# Hole capture by an oxide defect behind a trapezoidal barrier

**Problem (20 marks).** A neutral defect lies at depth $x$ in a gate oxide. Holes at the semiconductor surface reach it by tunnelling through a barrier that a uniform oxide field $F$ makes trapezoidal.

- (a) Express the mean capture time through the hole density, speed, capture cross-section and tunnelling attenuation. [4]
- (b) Derive the attenuation from the Schrödinger equation in the leading WKB approximation. [5]
- (c) Evaluate the exponent for the trapezoidal barrier and state the capture time. [4]
- (d) Find the limit of zero field and the sign of the field dependence. [4]
- (e) Evaluate the capture time for a hole trap 0.8 nm deep in a model oxynitride gate layer at 7 MV/cm. [3]

## Conventions and premises

The coordinate $z$ runs from the semiconductor surface, $z=0$, into the oxide. The elementary charge is $q>0$, and $F>0$ is the magnitude of the oxide field. The field points from the semiconductor towards the gate, as it does when the gate is negative with respect to the semiconductor surface.

Energies are hole energies, which increase downwards in an electron band diagram. Their zero is the valence-band edge of the semiconductor at $z=0$. The hole barrier at the interface is $\phi>0$, an energy that does not depend on $F$.

The derivation uses these premises:

1. The oxide field is uniform, and neither oxide charge nor an image force alters the barrier.
2. The hole has one constant effective mass $m$ in the oxide and a parabolic dispersion. Its energy is zero, and it has no transverse momentum.
3. The whole path to the defect is classically forbidden: $qFx<\phi$.
4. The hole density $p$ at the surface, the mean speed $v$ and the capture cross-section $\sigma$ are constant in time. They are also held fixed when $F$ or $x$ is varied.
5. Capture at the defect is described by $\sigma$, which includes the transfer of the released energy to the lattice. Tunnelling multiplies the density available for capture by an attenuation $\lambda$.
6. The attenuation is the leading WKB exponential. The first correction to it is derived in part (b) and evaluated in part (e).

## (a) From the capture rate to the capture time

Consider first a defect at the surface. In a short time $dt$, a hole moving at speed $v$ relative to the defect is captured if it lies in a volume $\sigma v\,dt$ in front of the defect. With $p$ holes per unit volume, the probability of capture is

$$
dP=p\,v\,\sigma\,dt .
$$

For a defect at depth $x$, premise 5 replaces $p$ by $p\lambda(x)$. The capture rate of a neutral defect is therefore

$$
c=p\,v\,\sigma\,\lambda(x).
$$

Let $S(t)$ be the probability that a defect which is neutral at $t=0$ has captured no hole by time $t$. Within the next interval $dt$ it captures with probability $c\,dt$, so

$$
\frac{dS}{dt}=-cS,\qquad S(0)=1,\qquad S(t)=e^{-ct}.
$$

The probability density of the capture instant is $-dS/dt=c\,e^{-ct}$. Its mean is

$$
\tau_c=\int_0^\infty t\,c\,e^{-ct}\,dt=\frac1c .
$$

Hence

$$
\tau_c=\frac{1}{p\,v\,\sigma\,\lambda(x)} .
$$

This is the mean waiting time of a defect known to be neutral. Emission does not enter it, because the waiting time ends at the first capture.

## (b) Attenuation in the barrier

A hole has charge $+q$. The electrostatic potential falls by $Fz$ between the surface and depth $z$, so the potential energy of the hole in the oxide is

$$
U(z)=\phi-qFz .
$$

The barrier is thus highest at the interface and falls linearly towards the gate. Its height at the defect is $\phi-qFx$, which is positive by premise 3. Between $0$ and $x$ the barrier has the shape of a trapezoid.

At zero hole energy the Schrödinger equation reads

$$
-\frac{\hbar^2}{2m}\psi''+U(z)\psi=0 .
$$

Equivalently,

$$
\psi''=\kappa^2(z)\,\psi,\qquad
\kappa(z)=\frac{\sqrt{2m(\phi-qFz)}}{\hbar}.
$$

Write the attenuated solution as

$$
\psi(z)=\psi(0)\exp\left[-\int_0^z y(s)\,ds\right].
$$

Then $\psi'=-y\psi$ and $\psi''=(y^2-y')\psi$. Substitution gives the Riccati equation

$$
y^2-y'=\kappa^2 .
$$

**Leading order.** If $\kappa$ varies slowly, $y'$ is dropped against $y^2$. This leaves $y=\pm\kappa$, and the branch that decays with depth is $y=\kappa$.

**First correction.** Set $y=\kappa+y_1$. The Riccati equation becomes

$$
2\kappa y_1+y_1^2-\kappa'-y_1'=0 .
$$

To first order in the slow variation, $y_1^2$ and $y_1'$ are dropped, so that

$$
y_1=\frac{\kappa'}{2\kappa}.
$$

Differentiating $\kappa^2=2m(\phi-qFz)/\hbar^2$ gives $\kappa'=-mqF/(\hbar^2\kappa)$. The relative size of the correction is therefore

$$
\frac{|y_1|}{\kappa}=\frac{mqF}{2\hbar^2\kappa^3}.
$$

Since $\kappa$ decreases with $z$, this ratio is largest at the defect. The leading approximation requires it to be small there.

Integration of $y_1$ gives $\tfrac12\ln[\kappa(x)/\kappa(0)]$. With the first correction included, the density ratio is

$$
\frac{|\psi(x)|^2}{|\psi(0)|^2}\simeq\frac{\kappa(0)}{\kappa(x)}\,e^{-G},
\qquad G=2\int_0^x\kappa(z)\,dz .
$$

The factor 2 in $G$ arises because the density is the square of the amplitude. Premise 6 keeps the exponential:

$$
\lambda(x)=e^{-G}.
$$

## (c) The trapezoidal exponent

Insert $\kappa(z)$:

$$
G=\frac{2\sqrt{2m}}{\hbar}\int_0^x\sqrt{\phi-qFz}\;dz .
$$

Substitute $s=\phi-qFz$, so that $dz=-ds/(qF)$. The limits $z=0$ and $z=x$ become $s=\phi$ and $s=\phi-qFx$. Reversing the limits absorbs the minus sign:

$$
\int_0^x\sqrt{\phi-qFz}\;dz
=\frac{1}{qF}\int_{\phi-qFx}^{\phi}s^{1/2}\,ds
=\frac{2}{3qF}\left[\phi^{3/2}-(\phi-qFx)^{3/2}\right].
$$

Multiplication by $2\sqrt{2m}/\hbar$ yields

$$
G=\frac{4\sqrt{2m}}{3\hbar qF}
\left[\phi^{3/2}-(\phi-qFx)^{3/2}\right].
$$

With $\tau_c=e^{G}/(pv\sigma)$ from part (a), the result is

$$
\boxed{\;
\tau_c=\frac{1}{p\,v\,\sigma}
\exp\left\{\frac{4\sqrt{2m}}{3\hbar qF}
\left[\phi^{3/2}-(\phi-qFx)^{3/2}\right]\right\},
\qquad 0<qFx<\phi .\;}
$$

**Dimensions.** The product $\sqrt{m}\,\phi^{3/2}$ is a momentum times an energy. The denominator $\hbar qF$ is an action times an energy per length. Their quotient is a momentum times a length divided by an action, which is dimensionless.

**Dependence on depth.** Differentiating the exponent with respect to its upper limit gives

$$
\frac{\partial\ln\tau_c}{\partial x}=2\kappa(x)>0 .
$$

At fixed field a deeper defect thus captures more slowly. The local slope is set by the barrier height at the defect, not by that at the interface.

## (d) Zero-field limit and field dependence

The exponent has $F$ in its denominator, while its bracket vanishes at $F=0$. To remove this apparent singularity, set

$$
a=\sqrt{\phi},\qquad b=\sqrt{\phi-qFx}.
$$

Then $qFx=a^2-b^2=(a-b)(a+b)$, and

$$
a^3-b^3=(a-b)(a^2+ab+b^2).
$$

For $F>0$ the common factor $a-b$ is nonzero and cancels:

$$
G=\frac{4\sqrt{2m}\,x}{3\hbar}\;\frac{a^2+ab+b^2}{a+b}.
$$

As $F\to0$, $b\to a$, and the last fraction tends to $3a/2$. Therefore

$$
\lim_{F\to0}G=\frac{2\sqrt{2m\phi}}{\hbar}\,x=2\kappa_0x,
\qquad \kappa_0=\frac{\sqrt{2m\phi}}{\hbar}.
$$

The capture time then becomes that of a rectangular barrier:

$$
\lim_{F\to0}\tau_c=\frac{e^{2\kappa_0x}}{p\,v\,\sigma}.
$$

**First terms in the field.** Define the fractional barrier drop $u=qFx/\phi$. The exponent becomes

$$
G=2\kappa_0x\;\frac{2\left[1-(1-u)^{3/2}\right]}{3u}.
$$

The binomial series gives

$$
(1-u)^{3/2}=1-\frac{3u}{2}+\frac{3u^2}{8}+\frac{u^3}{16}+O(u^4).
$$

Insertion into $G$ produces

$$
G=2\kappa_0x\left[1-\frac u4-\frac{u^2}{24}+O(u^3)\right].
$$

The term linear in the field is $-\kappa_0qFx^2/(2\phi)$. To this order, the logarithm of the capture time falls in proportion to the field and to the square of the depth.

**Sign for every allowed field.** Differentiate the integral form of $G$ at fixed $x$:

$$
\frac{\partial G}{\partial F}
=-\frac{q\sqrt{2m}}{\hbar}\int_0^x
\frac{z\,dz}{\sqrt{\phi-qFz}}<0 .
$$

The integrand is positive for $0<z\le x$. Under the stated premises, with $p$, $v$ and $\sigma$ held fixed, a larger field shortens the capture time throughout $0<qFx<\phi$.

## (e) Numerical illustration

The given data are $x=$ 0.8 nm and $F=$ 7 MV/cm. The model oxynitride layer and its hole supply have these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Hole barrier $\phi$ | 4 eV |
| Hole effective mass $m$ divided by the free-electron mass | 0.4 |
| Surface hole density $p$ | 10¹⁹ cm$^{-3}$ |
| Mean hole speed $v$ | 10⁷ cm/s |
| Capture cross-section $\sigma$ | 10⁻¹⁵ cm$^2$ |

**Barrier at the defect.** The field lowers the barrier by

$qFx=$ 0.560 eV.

This is smaller than $\phi$, so premise 3 is satisfied. The remaining height at the defect is 3.44 eV.

**Exponent.** With energies in eV, the prefactor $4\sqrt{2m}/(3\hbar qF)$ is 6.172 eV$^{-3/2}$. The bracket is 1.620 eV$^{3/2}$. Their product is

$G=$ 9.997.

**Capture time.** Without tunnelling attenuation, the time would be

$1/(pv\sigma)=$ 1.00 × 10⁻¹¹ s.

Multiplication by $e^G=$ 2.20 × 10⁴ gives

**$\tau_c=$ 2.20 × 10⁻⁷ s.**

**Comparison with zero field.** The decay constant at the interface is $\kappa_0=$ 6.48 nm$^{-1}$, so the rectangular exponent is $2\kappa_0x=$ 10.37. With the same $p$, $v$ and $\sigma$, the zero-field capture time is 3.18 × 10⁻⁷ s. The field multiplies it by 0.689, which is a reduction.

Depth $x$ is varied in the plot of the capture time $\tau_c$, which compares zero field with $F=$ 7 MV/cm at fixed $\phi$, $m$, $p$, $v$ and $\sigma$ from the table. Both curves rise steeply, and the gap between them widens with depth, so the field shortens the capture time by a larger factor for deeper defects. The vertical line marks the defect at 0.8 nm, where the two times are still close.

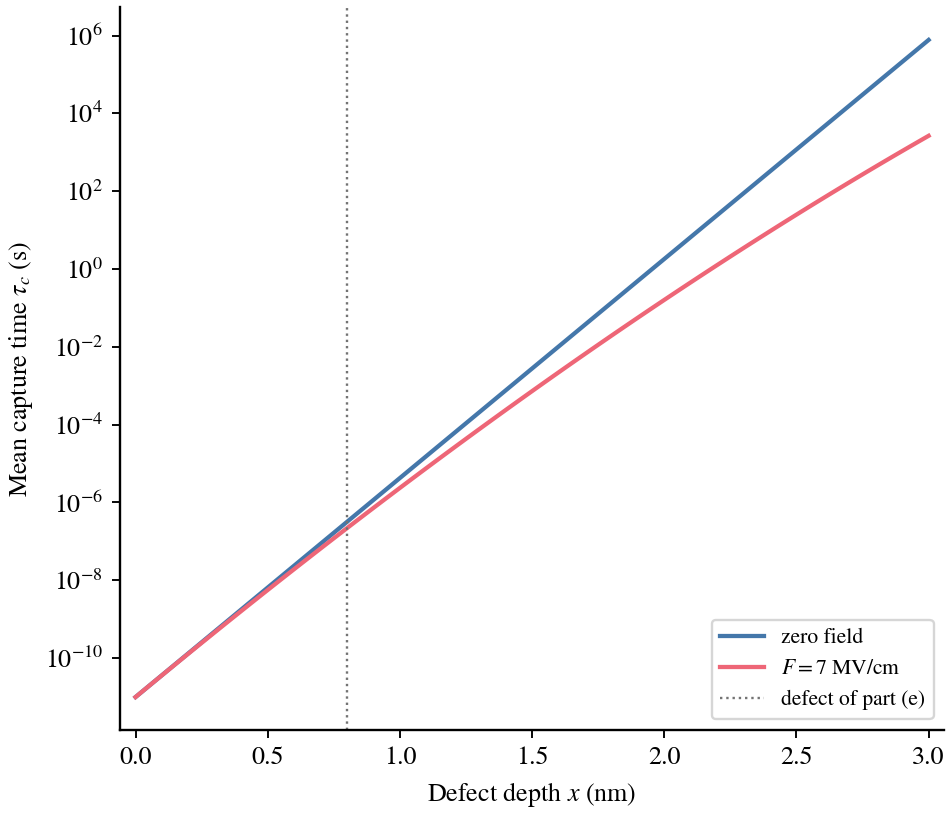

**Check of the WKB step.** At the defect, the ratio $mqF/(2\hbar^2\kappa^3)$ is 0.00847, below one hundredth. The first correction replaces $\lambda$ by $\lambda\,\kappa(0)/\kappa(x)$. It therefore multiplies the capture time by

$\kappa(x)/\kappa(0)=\sqrt{1-u}=$ 0.927.

The corrected time would be 2.04 × 10⁻⁷ s.

This correction can be compared with a solution of the same Schrödinger equation. Define

$$
\xi(z)=\left(\frac{2mqF}{\hbar^2}\right)^{-2/3}\kappa^2(z),
\qquad
\xi'=-\left(\frac{2mqF}{\hbar^2}\right)^{1/3}.
$$

The Airy function obeys $\mathrm{Bi}''(\xi)=\xi\,\mathrm{Bi}(\xi)$, so $\psi(z)=\mathrm{Bi}(\xi(z))$ satisfies $\psi''=\kappa^2\psi$. It decreases with depth because $\mathrm{Bi}$ increases for positive $\xi$ and $\xi$ decreases with $z$. For this solution, $|\psi(0)|^2/|\psi(x)|^2=$ 2.033 × 10⁴. The corrected WKB expression $e^G\kappa(x)/\kappa(0)$ gives 2.036 × 10⁴. The two agree within half a percent.

The capture time found here belongs to the model layer with the assumed parameters in the table.